# Appendix: Zero-separation theorems in a periodic cube that holds two hard spheres

## A.1 Definitions

Identical classical hard spheres of diameter $\sigma$ occupy a periodic cube of side $L>\sigma$ and volume $V=L^3$. Distances are measured to the nearest periodic image. The ensemble is grand canonical, with $\beta=1/k_BT$ and activity $z=e^{\beta\mu}/\Lambda^3$, where $\Lambda$ is the thermal wavelength. The mean density is $\rho$ and the packing fraction is $\eta=\pi\rho\sigma^3/6$. The excess chemical potential refers to the ideal gas of the same density, so that $\beta\mu_{\rm ex}=\ln(z/\rho)$.

A *cavity* is a fixed point that keeps the centres of the mobile spheres out of a ball of radius $\sigma$, its exclusion sphere, and does not interact with other cavities. Let $\Xi$ be the grand partition function without a cavity, $\Xi_1$ that with a cavity at the origin, and $\Xi_2(\mathbf r)$ that with a second cavity at $\mathbf r$. Fixing one or two spheres in the grand canonical sum gives the density and the pair distribution function,

$$\rho=\frac{z\,\Xi_1}{\Xi},\qquad \rho^2g(\mathbf r)=z^2e^{-\beta u(\mathbf r)}\,\frac{\Xi_2(\mathbf r)}{\Xi},\tag{A1}$$

where $e^{-\beta u}$ is 0 if the two spheres overlap and 1 otherwise. The cavity function is defined as

$$y(\mathbf r)=\frac{\Xi\,\Xi_2(\mathbf r)}{\Xi_1^2}.\tag{A2}$$

By (A1), $g=e^{-\beta u}y$. Thus $y$ equals $g$ outside the core and continues it into the core.

## A.2 The general statement

Two coincident cavities exclude the same region as one, so $\Xi_2(0)=\Xi_1$. Equations (A1) and (A2) then give $y(0)=\Xi/\Xi_1=z/\rho$, which is the first theorem:

$$\ln y(0)=\beta\mu_{\rm ex}.\tag{A3}$$

Now move the second cavity to $r\mathbf e$, where $\mathbf e$ is a unit vector and $r$ is small. At the point $\sigma\mathbf n$ of the first exclusion sphere, with $\mathbf n$ the outward unit normal, it excludes an additional layer of thickness $r(\mathbf n\cdot\mathbf e)_+$ to first order. Here $(q)_+=\max(q,0)$.

The ratio $\Xi_2/\Xi_1$ is the probability that this layer is empty in the fluid around the first cavity. The density there is $\rho g$. The pair density is at most $z^2$, because fixing a sphere cannot increase a partition function. The probability of finding two centres in the layer is therefore $O(r^2)$, and to first order the probability that it is occupied equals the mean number of centres in it:

$$\left.\frac{\partial\ln y(r\mathbf e)}{\partial r}\right|_{0^+}=-\rho\sigma^2\oint d\Omega_{\mathbf n}\;g(\sigma^+\mathbf n)\,(\mathbf n\cdot\mathbf e)_+ .\tag{A4}$$

In this integral $g$ vanishes wherever $\sigma\mathbf n$ lies inside a periodic image of the exclusion sphere. Let a bar denote the average over directions. The average of $(\mathbf n\cdot\mathbf e)_+$ over $\mathbf e$ is $1/4$, and $y(0)$ does not depend on direction. This gives the second theorem:

$$\left.\frac{d\ln\bar y}{dr}\right|_{0^+}=-\pi\rho\sigma^2\,\bar g(\sigma^+)=-\frac{6\eta}{\sigma}\,\bar g(\sigma^+).\tag{A5}$$

For a homogeneous, isotropic bulk fluid, obtained as $L\to\infty$ at fixed $z$, the bars can be dropped.

## A.3 A model with three occupation states

Choose the side of the cube in the range

$$\frac{2\sigma}{\sqrt3}<L<\sqrt2\,\sigma .\tag{A6}$$

The largest distance in the periodic cube is $\sqrt3L/2$, so the lower bound lets two spheres fit.

The upper bound excludes a third. Along each axis, the three pair separations of three points are each at most $L/2$ and add up to at most $L$. Their squares therefore add up to at most $L^2/2$. Summed over the axes, the three squared distances total at most $3L^2/2$, so at least one pair is no farther apart than $L/\sqrt2<\sigma$.

The states are thus $N=0,1,2$. In a cube with room for a single sphere, $\Xi_1=\Xi_2=1$ and both sides of (A5) vanish. A capacity of two is the smallest that gives a nonzero slope.

Let $v(\mathbf r)$ be the volume left to a sphere centre by two cavities, and let $v=v(0)$ be the volume of the hole left by one. A cavity acts on the mobile spheres as a sphere does, so it leaves room for at most one of them. Hence

$$\Xi=1+zV+\tfrac12z^2Vv,\qquad \Xi_1=1+zv,\qquad \Xi_2(\mathbf r)=1+z\,v(\mathbf r).\tag{A7}$$

The mean occupation is $\bar N=\rho V=z\,\partial\ln\Xi/\partial z=zV(1+zv)/\Xi$. For $0<\bar N<2$ this quadratic equation for $z$ has one positive root,

$$z=\frac{\bar N-1+\sqrt{(\bar N-1)^2+2\bar N(2-\bar N)\,v/V}}{(2-\bar N)\,v}.\tag{A8}$$

## A.4 The free volume in closed form

Put $a=L/2$ and $b=\sqrt{\sigma^2-2a^2}$; condition (A6) means $0<b<a$. Consider the box $|x_1|\le w$, $|x_2|\le a$, $|x_3|\le a$, with $w\le a$ and a cavity at its centre. Let $F(w)$ be the volume of the box outside the exclusion sphere. For $w\le b$ the corners lie within the sphere and $F=0$.

For $b<w\le a$ the eight corners protrude, each cut off by a three-sided patch of the sphere. With $t=\sqrt{\sigma^2-a^2-w^2}$, one patch has the vertices $(b,a,a)$, $(w,a,t)$ and $(w,t,a)$. Its side in the plane $x_1=w$ is a circular arc of angle $\varphi_1$, and its other two sides are arcs of angle $\varphi_2$:

$$\varphi_1=\frac\pi2-2\arctan\frac ta,\qquad \varphi_2=\arctan\frac ab-\arctan\frac tw .$$

The interior angle is $\theta_1$ at the first vertex and $\theta_2$ at the other two, with

$$\cos\theta_1=\frac{a^2}{\sigma^2-a^2},\qquad \cos\theta_2=\frac{aw}{\sqrt{(\sigma^2-a^2)(\sigma^2-w^2)}} .$$

Seen from the patch, an arc of angle $\varphi$ in a plane at distance $d$ from the centre has the integrated geodesic curvature $-\varphi d/\sigma$. The Gauss–Bonnet theorem then gives the area of the eight patches,

$$S(w)=8\sigma^2\left[\theta_1+2\theta_2-\pi+\frac{w\varphi_1+2a\varphi_2}{\sigma}\right].$$

The sphere covers a part of each face that consists of triangles and circular sectors. Subtracting these leaves an uncovered area $A_1$ on each of the two faces $x_1=\pm w$, and $A_2$ on each of the other four:

$$A_1=4a^2-4at-2(\sigma^2-w^2)\varphi_1,$$

$$A_2=4aw-2ab-2wt-2(\sigma^2-a^2)\varphi_2 .$$

The divergence theorem, applied to the position vector in the uncovered region, yields

$$F(w)=\tfrac13\left[2wA_1+4aA_2-\sigma S(w)\right].\tag{A9}$$

At $w=a$ the box is the whole cube. Then $t=b$, $\theta_1=\theta_2\equiv\theta$, $\varphi_1=\varphi_2\equiv\varphi$ and $A_1=A_2\equiv A$. The exposed area $S\equiv S(a)$ of the exclusion sphere and the volume of the hole are

$$S=8\sigma^2\left(3\theta-\pi+\frac{3a\varphi}{\sigma}\right),\qquad v=F(a)=2aA-\frac{\sigma S}{3}.\tag{A10}$$

Next place the second cavity at $r\mathbf e_1$, on a cube axis. The planes $x_1=0$ and $x_1=r$ cut the periodic cube into slabs of thickness $r$ and $L-r$. Each slab has a cavity at the centre of both faces and consists of two half-boxes of the kind just treated. Therefore $v(r\mathbf e_1)=F(r/2)+F(a-r/2)$, and for $0\le r\le L$

$$y(r\mathbf e_1)=\frac{\Xi}{(1+zv)^2}\Big\{1+z\big[F(r/2)+F(a-r/2)\big]\Big\}.\tag{A11}$$

## A.5 The two theorems in the model

**Value at the origin.** At $r=0$, (A11) gives $y(0)=\Xi/(1+zv)$. The expression for $\bar N$ gives $z/\rho=\Xi/(1+zv)$ as well, in agreement with (A3).

**Contact value.** If two cavities are at least $\sigma$ apart, then $v(\mathbf r)=0$, since any free point would be the centre of a third sphere. Outside the core, $g$ therefore has the constant value

$$y_c=\frac{\Xi}{(1+zv)^2},\qquad\text{with}\qquad \rho y_c=\frac{z}{1+zv}.$$

On the contact sphere, $g$ equals $y_c$ on the exposed patches and zero elsewhere, so

$$\bar g(\sigma^+)=\frac{S}{4\pi\sigma^2}\,y_c .\tag{A12}$$

**Slope along an axis.** Increasing $w$ adds a layer to each of two faces, so $F'(w)=2A_1$. The term $F(r/2)$ vanishes for $r\le2b$, and (A11) gives

$$\left.\frac{\partial\ln y(r\mathbf e_1)}{\partial r}\right|_{0^+}=-\frac{zA}{1+zv}.\tag{A13}$$

The four patches with $x_1>0$ project along $\mathbf e_1$ onto the uncovered part of one face, which has area $A$. The right side of (A4) is thus $-\rho y_cA$, which equals (A13).

**Mean slope.** For a general direction, the hole loses the volume $r\int(\mathbf n\cdot\mathbf e)_+\,dS$ to first order, the integral running over the patches. The average of this loss over $\mathbf e$ is $rS/4$. With (A7) and (A12),

$$\left.\frac{d\ln\bar y}{dr}\right|_{0^+}=-\frac{zS}{4(1+zv)}=-\frac{\rho y_cS}{4}=-\frac{6\eta}{\sigma}\,\bar g(\sigma^+),\tag{A14}$$

which is (A5).

**Pressure.** Define $\beta P=\partial\ln\Xi/\partial V$ at fixed $z$ and $\sigma$. The volume $v$ is homogeneous of degree three in $L$ and $\sigma$, and $\partial v/\partial\sigma=-S$. Hence $L\,\partial v/\partial L=3v+\sigma S$, and

$$Z\equiv\frac{\beta P}{\rho}=1+\frac{z\sigma S}{6(1+zv)}=1+4\eta\,\bar g(\sigma^+).\tag{A15}$$

The mean slope is therefore $-3(Z-1)/2\sigma$. The chemical potential fixes the value of $\ln\bar y$ at the origin, and the pressure fixes its slope.

## A.6 Numbers

Take $\eta$ = 0.494 as the packing fraction of the hard-sphere fluid at freezing. For the cube assume $L/\sigma$ = 1.25, which satisfies (A6). The numbers in this section belong to that model.

The geometry gives $A/\sigma^2$ = 0.0448, $S/\sigma^2$ = 0.155 and $v/\sigma^3$ = 0.00416. The mean occupation is $\bar N=6\eta V/\pi\sigma^3$ = 1.843, for which (A8) gives $z\sigma^3$ = 2575. The states $N=0$, 1 and 2 have the probabilities 3.13 × 10⁻⁵, 0.157 and 0.843.

Along a cube axis, (A11) falls from $y(0)$ to $y_c$, which it reaches at $r=2(a-b)$, the last row of the table.

| $r/\sigma$ | $v(r\mathbf e_1)/v$ | $y$ | $\ln y$ |
|---|---|---|---|
| 0 | 1 | 2729 | 7.912 |
| 0.05 | 0.560 | 1632 | 7.397 |
| 0.1 | 0.282 | 936.6 | 6.842 |
| 0.2 | 0.0383 | 328.4 | 5.794 |
| 0.315 | 0 | 232.8 | 5.450 |

The chemical potential is $\beta\mu_{\rm ex}=\ln(z/\rho)$ = 7.912, equal to the entry $\ln y$ of the first row. The contact value is $\bar g(\sigma^+)$ = 2.88, and $Z$ = 6.69.

In units of $1/\sigma$, the initial slope of $\ln y$ is −9.83 along an axis and −8.53 on average. The axial slope is the steeper one because $A>S/4$. In this anisotropic system (A4) holds for each direction, while (A5) requires the average.

The curve of $\ln y(r\mathbf e_1)$ against $r$ starts at the height $\beta\mu_{\rm ex}$, tangent to the straight line with the axial slope (A4) and steeper than the line with the mean slope (A5). Drawn from (A11) for $\eta$ = 0.494 and $L/\sigma$ = 1.25, it stays close to its tangent up to about $r/\sigma$ = 0.2. It then levels off at $\ln y_c$ = 5.45, which it reaches at $r/\sigma$ = 0.315, where the two cavities leave no room for a sphere.

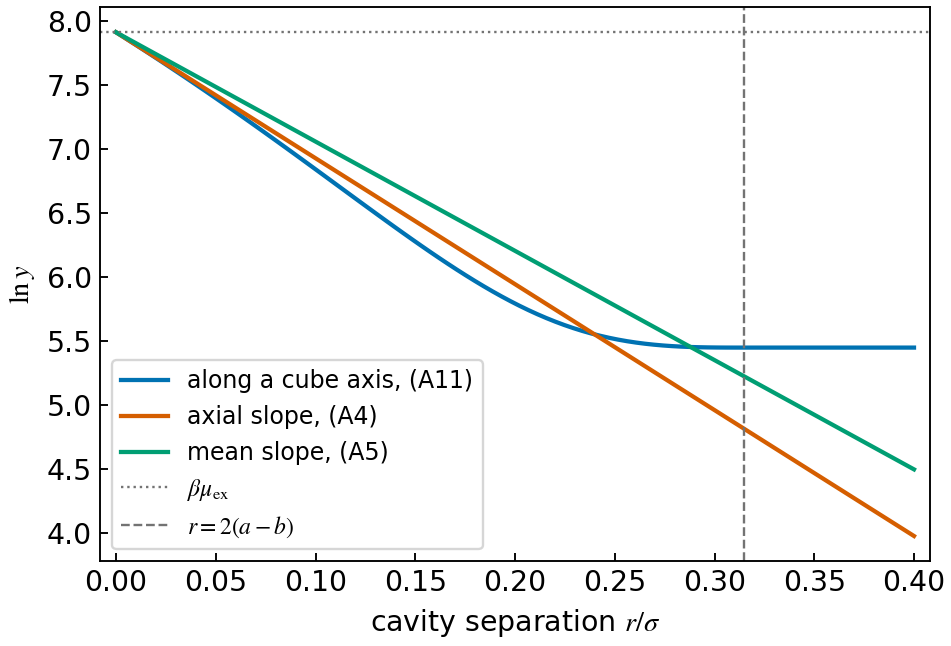

## A.7 Comparison with the bulk fluid and the Percus–Yevick solution

For the bulk fluid, the theorems turn the virial series into expansions of $y$ at the origin. With $s=r/\sigma\le2$, two exclusion spheres overlap in the volume $\tfrac43\pi\sigma^3(1-\tfrac34s+\tfrac1{16}s^3)$. The third virial coefficient is one third of the integral of this volume over the ball $r<\sigma$, namely $B_3=5\pi^2\sigma^6/18$. With $B_2=2\pi\sigma^3/3$, it follows that $Z=1+4\eta+10\eta^2+O(\eta^3)$.

The Gibbs–Duhem relation then gives $\beta\mu_{\rm ex}=8\eta+15\eta^2+O(\eta^3)$, and the virial theorem $Z=1+4\eta g(\sigma^+)$ gives $g(\sigma^+)=1+\tfrac52\eta+O(\eta^2)$. By (A3) and (A5),

$$y(0)=1+8\eta+47\eta^2+O(\eta^3),\qquad \sigma\left.\frac{d\ln y}{dr}\right|_{0^+}=-6\eta-15\eta^2+O(\eta^3).\tag{A16}$$

The Percus–Yevick (PY) closure sets $y=g-c$, where $c$ is the direct correlation function. Thus $c=0$ outside the core and $y=-c$ inside it. The Wertheim–Thiele solution of this closure is, for $s\le1$,

$$y_{\rm PY}=\lambda_1-6\eta\lambda_2s+\tfrac12\eta\lambda_1s^3,\qquad \lambda_1=\frac{(1+2\eta)^2}{(1-\eta)^4},\qquad \lambda_2=\frac{(1+\eta/2)^2}{(1-\eta)^4}.$$

Its contact value is $g_{\rm PY}(\sigma^+)=(1+\eta/2)/(1-\eta)^2$. At the origin,

$$y_{\rm PY}(0)=\lambda_1=1+8\eta+30\eta^2+O(\eta^3),$$

$$\sigma\left.\frac{d\ln y_{\rm PY}}{dr}\right|_{0^+}=-\frac{6\eta(1+\eta/2)^2}{(1+2\eta)^2}=-6\eta+18\eta^2+O(\eta^3).$$

Both agree with (A16) at first order and fail at order $\eta^2$.

To test (A3) at finite density, the PY chemical potential is needed. Integrating the Gibbs–Duhem relation with the virial pressure gives

$$\beta\mu_{\rm ex}^{\rm vir}=2\ln(1-\eta)+\frac{2\eta(5-2\eta)}{(1-\eta)^2}.$$

The compressibility equation reads $\partial\beta P/\partial\rho=1-\rho\int c\,d^3r=\lambda_1$ and gives instead

$$\beta\mu_{\rm ex}^{\rm com}=-\ln(1-\eta)+\frac{\eta(14-13\eta+5\eta^2)}{2(1-\eta)^3}.$$

Both begin as $8\eta+15\eta^2$, so the second-order error lies in the continuation of $y$ into the core. The closure yields $y_{\rm PY}(0)=1+\rho\,\partial(\beta\mu_{\rm ex}^{\rm com})/\partial\rho$, where (A3) requires the exponential of $\beta\mu_{\rm ex}$.

The table sets the two sides of each theorem next to each other at $\eta$ = 0.494. The first row describes the finite cube and the other two the bulk PY fluid, so the comparison is made within each row.

| System | $\ln y(0)$ | $\beta\mu_{\rm ex}$ | $\sigma\,d\ln\bar y/dr$ at $0^+$ | $-6\eta\,\bar g(\sigma^+)$ |
|---|---|---|---|---|
| Three-state cube | 7.91 | 7.91 | -8.53 | -8.53 |
| PY, virial route | 4.10 | 14.12 | -1.17 | -14.44 |
| PY, compressibility route | 4.10 | 17.46 | -1.17 | -14.44 |

The cube satisfies both theorems. The PY value $y_{\rm PY}(0)$ = 60.3 is smaller than $e^{\beta\mu_{\rm ex}}$ by a factor of 2.2 × 10⁴ on the virial route and 6.3 × 10⁵ on the compressibility route. Its logarithmic slope is smaller in magnitude, by a factor of 12.4, than (A5) requires for its own contact value.